# Gallium through a leaky oxide: what if the oxide stores dopant?

**Student:** You treat the oxide as a resistance at the silicon surface. But gallium has to fill the oxide too. Where did that go?

**Lecturer:** Into one line. Let the oxide occupy $0<y<d$, with fixed concentration $C_0$ just inside its outer face. Oxide and silicon start empty, the silicon is semi-infinite, the diffusivities and $d$ are constant, and $C_{Si}=kC_{ox}$ at the interface. Conservation in the oxide reads

$$F(0,t)-F(d,t)=\frac{d}{dt}\int_0^d C_{ox}\,dy .$$

I set the right side to zero. The flux is then uniform:

$$F=\frac{D_{ox}}{d}\left(C_0-\frac{C_{Si}(0,t)}{k}\right)=h\,[kC_0-C_{Si}(0,t)],\qquad h=\frac{D_{ox}}{kd}.$$

With $\tau=h^2t/D_{Si}$ and $\theta=C_{Si}(0,t)/(kC_0)$, diffusion into the silicon gives

$$\theta_0=1-w(\tau),\qquad w(\tau)=e^{\tau}\,\mathrm{erfc}\sqrt{\tau}.$$

**Student:** That's two assumptions, quasi-steady flow and little storage.

**Lecturer:** They share one parameter,

$$\varepsilon=\frac{d^2/D_{ox}}{D_{Si}/h^2}=\frac{D_{ox}}{k^2D_{Si}} .$$

It is the oxide's diffusion time over the time scale of the surface rise. It is also the oxide dose scale $C_0d$ over the silicon dose scale $kC_0D_{Si}/h$.

**Student:** Then put the storage back.

**Lecturer:** Write $c=C_{ox}/C_0$ and $\xi=y/d$, and take the Laplace transform from $\tau$ to $\sigma$:

$$\bar c''=\varepsilon\sigma\,\bar c,\qquad \bar c(0)=\frac1\sigma,\qquad -\bar c'(1)=\sqrt\sigma\,\bar c(1).$$

The last condition is flux continuity into the silicon. Solving back from the interface, where $\bar c(1)=\bar\theta$, gives

$$\bar\theta=\frac{1}{\sigma\left[\cosh\sqrt{\varepsilon\sigma}+\varepsilon^{-1/2}\sinh\sqrt{\varepsilon\sigma}\right]} .$$

The bracket expands as $1+\sqrt\sigma+\varepsilon(\sigma/2+\sigma^{3/2}/6)+\dots$, so

$$\bar\theta=\frac{1}{\sigma(1+\sqrt\sigma)}-\varepsilon\left[\frac{1/6}{1+\sqrt\sigma}+\frac{1/3}{(1+\sqrt\sigma)^2}\right]+\dots$$

Inverting at fixed $\tau>0$ gives $\theta=\theta_0-\varepsilon B(\tau)+\dots$, with

$$B=\frac{1}{6\sqrt{\pi\tau}}+\left(\frac16+\frac{2\tau}{3}\right)w(\tau)-\frac23\sqrt{\frac{\tau}{\pi}} .$$

**Student:** Two positive terms and one negative. Could storage raise the surface value?

**Lecturer:** Not at this order. The inverse of $1/(1+\sqrt\sigma)$ is $1/\sqrt{\pi\tau}-w$, which is positive. The inverse of its square is that function convolved with itself, so it is positive too. Hence $B>0$.

**Student:** Fine, but that's a late start. Shift the clock and keep the old formula.

**Lecturer:** By how much? A small delay $\delta$ in $\tau$ lowers $\theta_0$ by $\delta\,\theta_0'$, where $\theta_0'=1/\sqrt{\pi\tau}-w$. Matching the correction needs $\delta=\varepsilon B/\theta_0'$. For small $\tau$ the ratio $B/\theta_0'$ tends to $1/6$. For large $\tau$,

$$B\to\frac{5}{12\sqrt\pi\,\tau^{3/2}},\qquad \theta_0'\to\frac{1}{2\sqrt\pi\,\tau^{3/2}},$$

and the ratio tends to $5/6$. No single delay fits both ends.

**Student:** And $B$ diverges at $\tau=0$. That looks fatal.

**Lecturer:** It marks the range. For small $\tau$, $\theta_0\approx2\sqrt{\tau/\pi}$, so the relative correction is about $\varepsilon/(12\tau)=d^2/(12D_{ox}t)$. The expansion requires this to be small.

**Student:** Now gallium, 500 nm of oxide, 1200 °C, a deep power-device junction. Numbers, please.

**Lecturer:** For a model of that step I assume $D_{ox}=$ 5 × 10⁻¹¹ cm²/s, $D_{Si}=$ 2 × 10⁻¹² cm²/s and $k=$ 20. Then $h=$ 5.00 × 10⁻⁸ cm/s, $d^2/D_{ox}=$ 50 s and $\varepsilon=$ 0.0625. The two limiting delays are 8.33 s and 41.7 s.

**Student:** I'd still want a check that doesn't truncate in $\varepsilon$.

**Lecturer:** Put $r=\varepsilon^{-1/2}$ and $g=(r-1)/(r+1)$. Expanding the full transform in powers of $e^{-2\sqrt{\varepsilon\sigma}}$ and inverting each term gives

$$\theta=\frac{2}{1+r}\sum_{n=0}^{\infty}g^n\,\mathrm{erfc}\left[\frac{2n+1}{2}\sqrt{\frac{\varepsilon}{\tau}}\right].$$

Here is the fall in surface concentration relative to $\theta_0$:

| $t$ (s) | $\tau$ | $\theta_0$ | First order, $\varepsilon B/\theta_0$ (%) | Full series (%) |
|---|---|---|---|---|
| 600 | 0.750 | 0.533 | 1.11 | 1.13 |
| 3600 | 4.50 | 0.757 | 0.132 | 0.133 |
| 36000 | 45 | 0.917 | 0.00501 | 0.00502 |

**Student:** So at the longest time, storage lowers the surface concentration by 0.00502 %.

**Lecturer:** In this model, yes. The correction shrinks from each time in the table to the next. A different $D_{ox}$, $D_{Si}$ or $k$ changes $\varepsilon$, and the same formula gives the new correction.

The first-order correction and the full series are compared here over time, with $d=$ 500 nm, $D_{ox}=$ 5 × 10⁻¹¹ cm²/s, $D_{Si}=$ 2 × 10⁻¹² cm²/s and $k=$ 20 held fixed. Well after the oxide's diffusion time $d^2/D_{ox}$ the two curves nearly coincide. Well before it they part, and the first-order fall climbs past a total loss, which the full series only approaches.

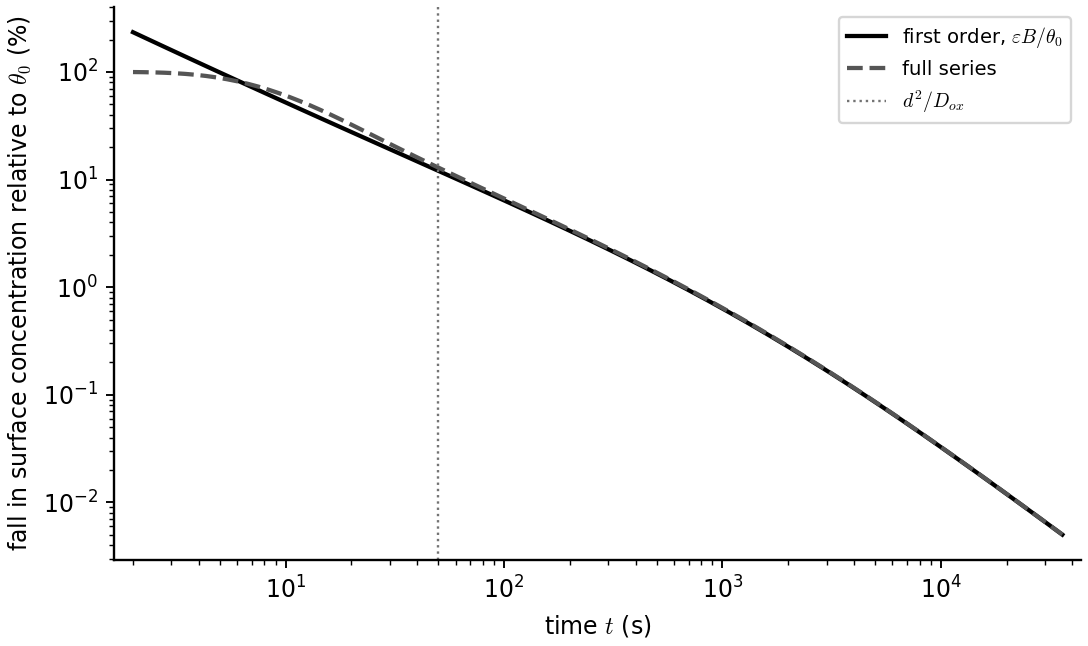

